# Spin relaxation in a metal line with spin hot spots: what changes $T_1$?

**Question.** A model metal line holds a net electron spin that decays as $e^{-t/T_1}$ by the Elliott–Yafet mechanism. How does $1/T_1$ respond when (1) collisions become twice as frequent, (2) the spin-orbit coupling doubles, (3) the band gap at the hot spots closes, (4) the spin-orbit coupling doubles after that closure, and (5) the line warms and expands?

## Model and conventions

The electrons fill a free-electron sphere of radius $k_F$ and Fermi energy $E_F$. One pair of Bragg planes, at $k_z=\pm G/2$, cuts it, with $g=G/2k_F<1$. Spin is measured along $z$, parallel to $\mathbf G$. Each half of the sphere feels its nearer plane.

For $k_z>0$ the plane waves $\mathbf k$ and $\mathbf k-\mathbf G$ mix. Measured from their mean energy,

$$H=\tfrac12\left(u\,\tau_z+\Delta\,\tau_x+\lambda\,\tau_y\sigma_\perp\right).$$

Here $\tau$ acts on the two plane waves and $\sigma$ on spin. The detuning $u=4gE_F(k_z/k_F-g)$ is the difference of their kinetic energies, and $\Delta$ is the gap at the plane without spin-orbit coupling. The coupling is proportional to $i(\mathbf k\times\mathbf G)\cdot\boldsymbol\sigma$, so $\sigma_\perp$ is a spin component perpendicular to $z$. Its strength $\lambda$ is taken as constant.

The assumed parameters are $E_F$ = 10 eV, $g$ = 0.8, $\Delta$ = 0.2 eV, $\lambda$ = 20 meV and a momentum relaxation time $\tau_p$ = 1 ps.

## From spin admixture to relaxation rate

**Admixture.** Diagonalising the first two terms gives orbitals split by $\varepsilon=\sqrt{u^2+\Delta^2}$. The last term couples an orbital with spin up to the other orbital with spin down. Each band state therefore carries a minority-spin weight

$$b^2=\frac12\left(1-\frac{\varepsilon}{\sqrt{\varepsilon^2+\lambda^2}}\right).$$

For $\varepsilon\gg\lambda$ this is $\lambda^2/4\varepsilon^2$; at $\varepsilon=0$ it is $1/2$. Places with large $b^2$ are the spin hot spots. Here they form a strip along each Bragg plane.

**Flip chance.** Let the scatterers be elastic, isotropic and spin-independent. Let their matrix elements between the orbitals at $\mathbf k$ and $\mathbf k'$ have equal mean squares and independent random phases. A collision then flips the spin label with probability

$$p=b^2(1-b'^2)+b'^2(1-b^2),\qquad 1-2p=(1-2b^2)(1-2b'^2).$$

**Decay.** Let $s_{\mathbf k}$ be the occupation of the mostly-up state minus that of the mostly-down state, and let $\langle\dots\rangle$ be the average over the Fermi surface, weighted by density of states. Then

$$\frac{ds_{\mathbf k}}{dt}=-\frac{s_{\mathbf k}}{\tau_p}+\frac{1-2b^2}{\tau_p}\left\langle(1-2b'^2)s_{\mathbf k'}\right\rangle .$$

The net spin is $S=\langle(1-2b^2)s\rangle$. Multiplying by $1-2b^2$ and averaging gives a closed equation for $S$, with

$$\frac1{T_1}=\frac{1-\langle(1-2b^2)^2\rangle}{\tau_p}=\frac{4\langle b^2(1-b^2)\rangle}{\tau_p}.$$

Where $b^2\ll1$ on the whole Fermi surface, this becomes the Elliott–Yafet rate $4\langle b^2\rangle/\tau_p$. With the assumed parameters $b^2$ peaks at 0.0025, so the two forms differ by at most that fraction of $4\langle b^2\rangle/\tau_p$.

The rate equation treats the bands as separate levels. This requires $\hbar/\tau_p$ to be small against their splitting. Here $\hbar/\tau_p$ = 0.658 meV, less than a tenth of $\lambda$, the smallest splitting met below.

## Average over the hot strip

The admixture formula gives $4b^2(1-b^2)=\lambda^2/(u^2+\Delta^2+\lambda^2)$. At fixed $k_z$ the energy grows with the in-plane wave vector $\kappa$ as $\hbar^2\kappa^2/2m$, so equal intervals of $k_z$ carry equal densities of states. For $\Delta,\lambda\ll E_F$ the shift of the sphere's end points is dropped, and the average is an integral over $u$ divided by its total range $4gE_F$. Extending the limits to infinity gives

$$\boxed{\frac1{T_1}=\frac1{\tau_p}\,\frac{\pi\lambda^2}{4gE_F\,M},\qquad M=\sqrt{\Delta^2+\lambda^2}}$$

For the starting parameters, the extension raises the rate by 1.3 % over the integral with finite limits.

The integrand is a Lorentzian of height $\lambda^2/M^2$ and half-width $M$. Half of the relaxation comes from $|u|<M$, which covers 1.26 % of the Fermi surface. The starting value is $T_1$ = 5.12 ns.

## Predict by reasoning

Read the rate as collision frequency × height of the strip × width of the strip.

1. **Collisions twice as frequent.** The bands, and hence the flip chance per collision, stay the same. The rate doubles.
2. **Spin-orbit coupling doubled, gap open.** Since $\Delta\gg\lambda$, the width $M$ hardly moves, while $\lambda^2$ grows fourfold. The rate rises by slightly less than 4.
3. **Gap closed, $\Delta\to0$.** The strip narrows from $M$ to $\lambda$, which alone would slow relaxation. But its height climbs from $\lambda^2/M^2$ to 1. Height wins by one power of $M/\lambda$, so the rate rises.
4. **Spin-orbit coupling doubled, gap closed.** The height is already 1 and cannot grow. The width doubles, so the rate rises by 2, not by 4.
5. **Line warmed by 20 K.** Let the line expand freely, with its electron number, $\tau_p$, $\Delta$ and $\lambda$ held fixed. Both $k_F$ and $G$ scale as the inverse length, so $g$ stays fixed and $E_F$ falls as the inverse square. The strip of fixed energy width then takes a larger share of the Fermi surface. The rate rises, by twice the linear strain to first order.

## Check by calculation

With primes for changed values, the boxed result gives these factors:

- Change 2: $4M/M'$, with $M'=\sqrt{\Delta^2+4\lambda^2}$.
- Change 3: $M/\lambda$.
- Change 4: $2\lambda/\lambda=2$, relative to the state after change 3.
- Change 5: $(1+\alpha_L\,\delta T)^2$. The model line is given the linear expansion coefficient of aluminium, $\alpha_L$ = 23.1 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), taken as constant over the temperature rise $\delta T$.

| Change | Compared with | Factor on $1/T_1$ | New $T_1$ (ns) |
|---|---|---|---|
| 1. $\tau_p$ halved | start | 2 | 2.559 |
| 2. $\lambda$ doubled, gap open | start | 3.94 | 1.298 |
| 3. $\Delta\to0$ | start | 10.0 | 0.5093 |
| 4. $\lambda$ doubled, gap closed | change 3 | 2 | 0.2546 |
| 5. thermal expansion | start | 1.00092 | 5.114 |

All five changes shorten $T_1$. Warming acts here through expansion at fixed $\tau_p$, and adds 0.092 % to the rate.

## The trap in changes 3 and 4

The estimate $b^2\approx\lambda^2/4\varepsilon^2$ predicts a rate proportional to $\lambda^2$. With the gap closed, its integral over $u$ diverges at $u=0$. The full admixture stays at or below $1/2$ and gives $\int b^2\,du=\lambda$, which is linear in $\lambda$.

The small-admixture rate $4\langle b^2\rangle/\tau_p$ also needs its correction there. It would give $4\lambda$ where the full expression gives $\pi\lambda$, and so overstate the rate by the factor $4/\pi$. Before predicting a response to spin-orbit coupling, compare $\lambda$ with the gap at the hot spots: the rate goes as $\lambda^2/\Delta$ for $\lambda\ll\Delta$ and as $\lambda$ for $\lambda\gg\Delta$.

The spin-orbit coupling $\lambda$ is varied in the plot of the boxed rate, once with the gap open at $\Delta$ = 0.2 eV and once with it closed, while $E_F$ = 10 eV, $g$ = 0.8 and $\tau_p$ = 1 ps are held fixed. With the gap open, the rate first follows the $\lambda^2/\Delta$ law, then bends away from it around $\lambda=\Delta$ and approaches the closed-gap line, which is linear in $\lambda$ throughout.

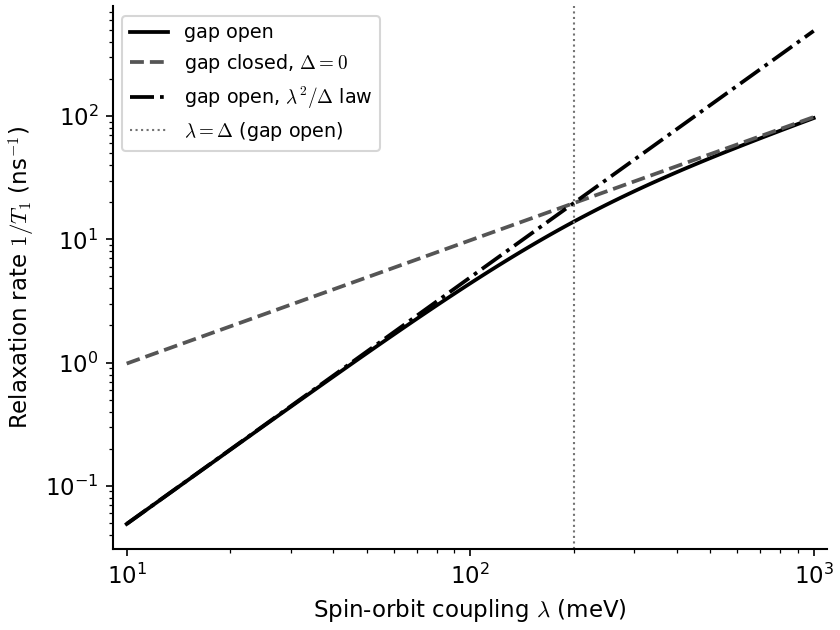

